# A small perturbation is not enough

**The claim.** "In HD⁺ the two nuclei differ only in mass, and the resulting perturbation is about $10^{-4}$ hartree. First-order perturbation theory is therefore safe at any nuclear separation."

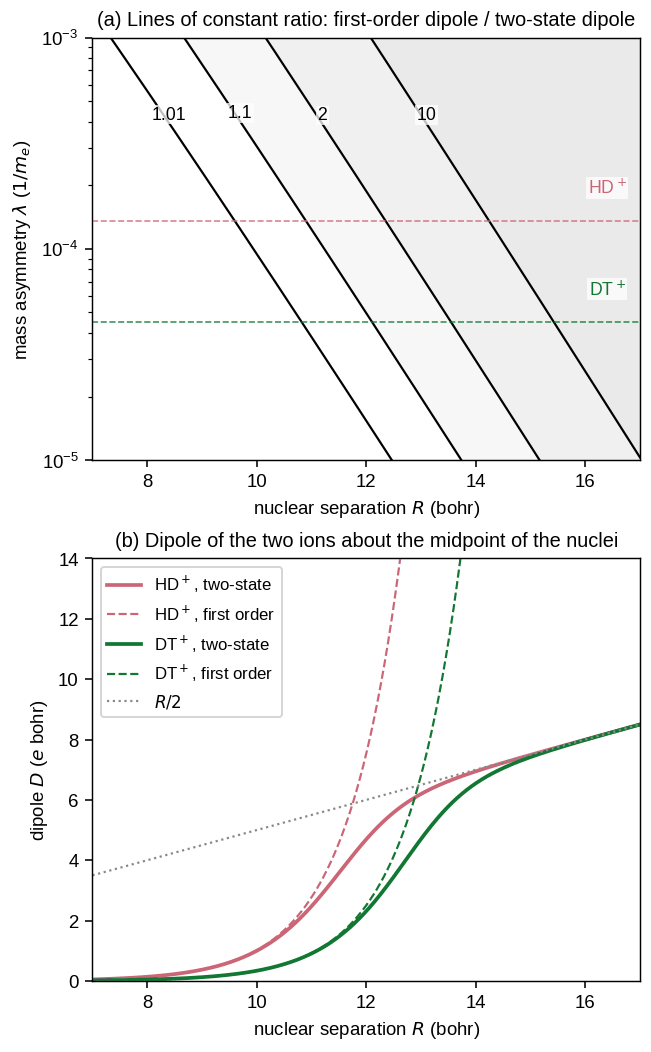

**What limits it.** Follow the salmon dashed line in panel (a) to the right. The perturbation stays fixed, yet the line crosses one error contour after another.

The curves come from a two-state model of the electron, with the nuclei held at separation $R$. The asymmetry $\lambda$, half the difference of the inverse nuclear masses, is also the energy (in hartree) by which the electron prefers the heavier nucleus. Against it stands $\Delta$, the gap between the even and odd combinations of the two atomic 1s states, taken in its long-distance form $\Delta=4R\,e^{-R-1}$. First order gives the dipole $R\lambda/2\Delta$, which is too large by the factor

$$\sqrt{1+(\lambda/\Delta)^2}.$$

So the method depends on $\lambda/\Delta$, and $\Delta$ collapses almost exponentially as the ion is stretched.

Panel (b) shows the consequence. The dotted line $R/2$ is the dipole, about the midpoint, of an electron sitting entirely on the heavier nucleus. Find where the salmon dashed curve crosses it. There $R\lambda/2\Delta=R/2$, so $\lambda=\Delta$, and the two-state dipole should be $1/\sqrt2\approx0.71$ of the dotted value. Drop straight down to the solid salmon curve to test this: about 4.2 against 5.9. Beyond the crossing, first order predicts more displacement than complete localization allows. The method thus carries its own warning, readable without the better solution.

**What the settings do.** Two choices fix the usable range: the system, through $\lambda$, and the error you accept.

- *Smaller $\lambda$.* DT⁺ has one third of the asymmetry of HD⁺. Near $R=13$ bohr, $\ln\Delta$ falls by about $1-1/13=0.92$ per bohr, so the range should grow by only $\ln 3/0.92\approx1.2$ bohr. The contour labelled 2 confirms it: measure the horizontal distance between its crossings with the two dashed lines.
- *Looser tolerance.* For small $\lambda/\Delta$ the relative error is about $\lambda^2/2\Delta^2$. Accepting 10% instead of 1% therefore allows $\lambda/\Delta$ to grow by only about $\sqrt{10}\approx3.2$, nearly the same factor as the change of ion. Compare two crossings in panel (a): DT⁺ with the 1.01 contour, and HD⁺ with the 1.1 contour. One lies almost directly below the other.

The claim holds to the left of a contour you choose. A weaker perturbation moves that boundary outward only logarithmically.